# Polycrystal shear modulus of compressed NaCl from Madelung and Born terms

## Model and conventions

- Static rock-salt lattice, central pair energies $\phi(r)$. Each ion sits on an inversion centre and keeps it under homogeneous strain. The net force on each ion stays zero, so no internal displacement enters.
- Assumed: point charges $\pm e$, and a Born repulsion $\propto r^{-m}$ between nearest neighbours.
- Nearest-neighbour distance $d$. At $P=0$, $d_0=a/2$ with $a=$ 5.64 Å (halite, compiled value listed by Wikipedia).
- $u$: energy per current volume. $P>0$ in compression. $B=-V\,dP/dV$.
- $c_{ij}$: stress–strain coefficients at pressure $P$. The energy of crystal plus load rises by $\tfrac12 c_{ijkl}\varepsilon_{ij}\varepsilon_{kl}$ per volume.
- Shear moduli of a cubic grain: $\mu_E=(c_{11}-c_{12})/2$ and $\mu_T=c_{44}$.
- Polycrystal: bonded grains, all orientations equally likely, shear modulus $G$.

Wanted: $G$ at $P=$ 10 GPa.

## Wrong attempt: the last line is false, and so is its answer

**Step 1: strain energy.** Displacement gradient $H$, strain $\varepsilon=(H+H^T)/2$, $\eta=(H+H^T+H^TH)/2$. A bond $\mathbf R$ changes its squared length by $2\,\mathbf R\cdot\eta\mathbf R$. To second order, the energy per initial volume is

$$W=u-P\,\mathrm{tr}\,\eta+\tfrac12 C_{ijkl}\eta_{ij}\eta_{kl},$$

$$C_{ijkl}=\frac1{2v}\sum\left(\frac{\phi''}{r^2}-\frac{\phi'}{r^3}\right)R_iR_jR_kR_l .$$

The sum runs over the ions of a cell of volume $v$ and all their neighbours. $C_{ijkl}$ is symmetric in all four indices, hence $C_{12}=C_{44}$.

**Step 2: load.** The load adds $P[\det(1+H)-1]$. The first-order terms cancel. The second-order terms in $P$ sum to

$$\tfrac12P\left[(\mathrm{tr}\,\varepsilon)^2-2\,\mathrm{tr}\,\varepsilon^2\right].$$

Rotations drop out. Therefore

$$c_{11}=C_{11}-P,\quad c_{12}=C_{12}+P,\quad c_{44}=C_{44}-P,\quad c_{12}-c_{44}=2P .$$

**Step 3: Voigt average.** Give all grains the same strain. Of the five deviatoric strain components of a cubic grain, two have modulus $\mu_E$ and three have $\mu_T$. The orientation average is

$$G_V=\frac{2\mu_E+3\mu_T}{5}=\frac{c_{11}-c_{12}+3c_{44}}{5}.$$

With $B=(c_{11}+2c_{12})/3$ and $c_{44}=c_{12}-2P$,

$$\boxed{G_V=\frac{3B-6P}{5}}$$

**Step 4: power laws.** For $\phi\propto r^{-n}$ the energy scales as $V^{-n/3}$, so

$$P=\frac{n u}{3},\qquad B=\frac{n(n+3)u}{9},\qquad G_V=\frac{n(n-3)u}{15}.$$

$P$, $B$ and $G_V$ are linear in $\phi$, so the Madelung term ($n=1$) and the Born term ($n=m$) add. The Madelung share is $G_V^M=-\tfrac{2}{15}u_M$.

**Step 5: Madelung energy.** Define

$$\vartheta(s)=\sum_{j=-\infty}^{\infty}(-1)^je^{-s^2j^2}=\frac{\sqrt\pi}{s}\sum_{k=-\infty}^{\infty} e^{-\pi^2(k+1/2)^2/s^2}.$$

The second form is Poisson summation. Write $1/r=(2/\sqrt\pi)\int_0^\infty e^{-s^2r^2}ds$ and sum over ions before integrating; this convention fixes all Coulomb sums here. Then

$$u_M=-\frac{M e^2}{8\pi\varepsilon_0d^4},\qquad M=\frac2{\sqrt\pi}\int_0^\infty(1-\vartheta^3)\,ds=1.7476.$$

**Step 6: Born exponent.** At $P=0$, $u_M+m u_B=0$, which gives $B_0=-(m-1)u_{M0}/9$. The model is fitted to the compiled values $C_{11}=$ 49.5 GPa and $C_{12}=$ 13.11 GPa (X. Wang et al. 2016, 300 K). They give $B_0=$ 25.2 GPa and $m=$ 8.13.

**Step 7: compression.** With $x=d/d_0$,

$$P=\frac{|u_{M0}|}{3}\left(x^{-m-3}-x^{-4}\right).$$

At 10 GPa the root is $x=$ 0.9283, so $V/V_0=$ 0.800. All entries are in GPa:

| Term | $u$ | $P$ | $B$ | $G_V$ |
|---|---|---|---|---|
| Madelung | −42.9 | −14.3 | −19.1 | 5.72 |
| Born | 8.97 | 24.3 | 90.1 | 24.9 |
| Sum | −33.9 | 10.0 | 71.1 | 30.6 |

**Step 8 (false).** "The polycrystal averages over all orientations, so $G=G_V=$ 30.6 GPa."

## Symptom: tractions do not match

The sum rule fixes $2\mu_E+3\mu_T$ but not the two moduli separately. One more lattice sum separates them. Nearest neighbours lie on the cube axes, so the Born term gives $C_{44}^B=0$. The Coulomb term gives

$$C_{44}=\frac{e^2}{8\pi\varepsilon_0d^4}\,S,\qquad S=\sum_{(i,j,k)\neq0}\frac{3(-1)^{i+j+k}\,i^2j^2}{(i^2+j^2+k^2)^{5/2}}.$$

The same Gaussian integral turns this into

$$S=\frac2{\sqrt\pi}\int_0^\infty s^2\,\vartheta\,\vartheta'^2\,ds=0.6955.$$

Check at $P=0$: the model gives $c_{44}=$ 12.7 GPa. The compiled value, not used in the fit, is 12.66 GPa (X. Wang et al. 2016).

At 10 GPa, use $\mu_T=C_{44}-P$ and $\mu_E=(5G_V-3\mu_T)/2$, term by term, in GPa:

| Term | $\mu_E$ | $\mu_T$ |
|---|---|---|
| Madelung | −32.8 | 31.4 |
| Born | 98.8 | −24.3 |
| Sum | 66.0 | 7.08 |

Now impose the uniform shear $\gamma$ in the $xy$ plane that Step 3 used.

- A grain with cube axes along $x,y,z$ carries $\sigma_{xy}=\mu_T\gamma$.
- A grain turned by $\pi/4$ about $z$ carries $\sigma_{xy}=\mu_E\gamma$.

Let them meet on a plane with normal $y$. Equilibrium demands equal $\sigma_{xy}$ on both sides. The two values differ by a factor of 9.32. The strain field behind $G_V$ is not in equilibrium.

## Faulty line

Step 8. Steps 1 to 7 stand: $G_V$ is the orientation average of the grain stiffness, and the sum rule for it is correct. Step 8 equates this average with the response of bonded grains. That would require the uniform strain to be the equilibrium field, which the tractions rule out.

## Mended derivation

**Premises for using $c_{ij}$ under load.** Cubic grains shrink isotropically and equally under hydrostatic load, so the pressure is uniform before shear. By Step 2, the added energy of grains plus load is $\tfrac12c_{ijkl}\varepsilon_{ij}\varepsilon_{kl}$ for any small displacement gradient. $B$, $\mu_E$ and $\mu_T$ are positive here, so the minimum principles of linear elasticity apply.

**Upper bound.** At given mean strain, the equilibrium field minimises the energy. Uniform strain is a trial field, hence $G\le G_V$.

**Lower bound.** At given mean stress, the equilibrium stress minimises the complementary energy. Uniform stress is a trial field. Averaging compliances with the same weights gives

$$G\ge G_R,\qquad \frac1{G_R}=\frac15\left(\frac2{\mu_E}+\frac3{\mu_T}\right).$$

At 10 GPa, $G_R=$ 11.0 GPa, less than half of $G_V$.

$G_R$ is not additive in the pair energies. The Madelung term alone has $\mu_E<0$, so it has no Reuss bound of its own. Add the terms in $\mu_E$ and $\mu_T$ first, then form $G_R$.

**Tighter bounds.** Assume a statistically isotropic grain arrangement, with lattice orientations independent of each other and of the grain shapes and positions. The Hashin–Shtrikman theorem for cubic grains then bounds $G$ by

$$G_{HS}(G_0)=\left[\frac{2/5}{\mu_E+\zeta}+\frac{3/5}{\mu_T+\zeta}\right]^{-1}-\zeta,\qquad \zeta=\frac{G_0(9B+8G_0)}{6(B+2G_0)}.$$

The larger grain modulus, $G_0=\mu_E$, gives the upper bound. The smaller, $G_0=\mu_T$, gives the lower bound. The limits $\zeta\to\infty$ and $\zeta\to0$ return $G_V$ and $G_R$.

**Mended answer** for the model at 10 GPa:

$$14.6\ \text{GPa}\le G\le 22.8\ \text{GPa}.$$

## Size of the error

Same model at both pressures, moduli in GPa:

| Quantity | $P=0$ | $P=$ 10 GPa |
|---|---|---|
| $\mu_E$ | 18.8 | 66.0 |
| $\mu_T$ | 12.7 | 7.08 |
| $G_R$ | 14.6 | 11.0 |
| Hashin–Shtrikman lower | 14.84 | 14.65 |
| Hashin–Shtrikman upper | 14.89 | 22.76 |
| $G_V$ (false answer) | 15.14 | 30.64 |

- At 10 GPa the false answer exceeds $G$ by at least 35 % and at most 109 %.
- At $P=0$ the same slip costs between 1.7 % and 2.0 %.
- The error grows because the grain moduli move apart. Between the two pressures $\mu_E$ rises, while the $-P$ in $\mu_T=C_{44}-P$ outweighs the growth of $C_{44}$.
- $G_V=(3B-6P)/5$ fixes the Voigt bound from $B$ and $P$ alone. The bounds on $G$ used here also need $\mu_E$ and $\mu_T$ separately.

The plot below shows the four bounds against the linear compression $1-d/d_0$, with $d_0$ and the Born exponent $m=$ 8.13 held fixed; the vertical line marks $P=$ 10 GPa. The bounds lie close together at zero compression and spread apart as the crystal is compressed. The false answer $G_V$ pulls away above the Hashin–Shtrikman interval that contains $G$.

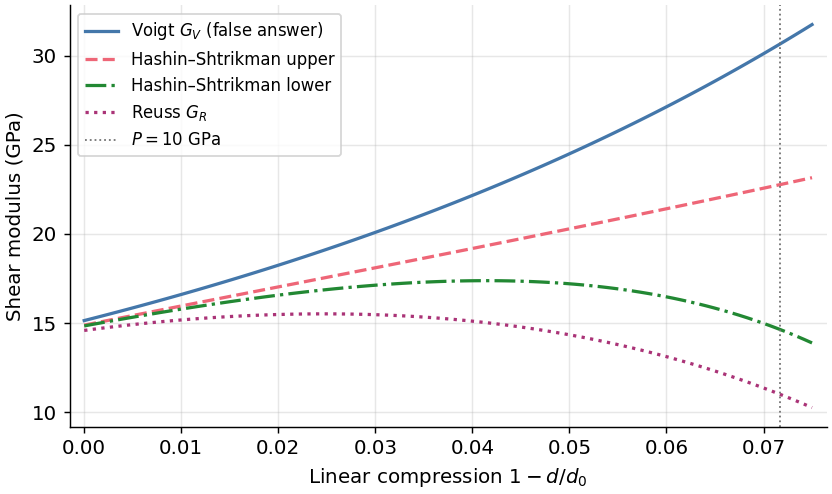

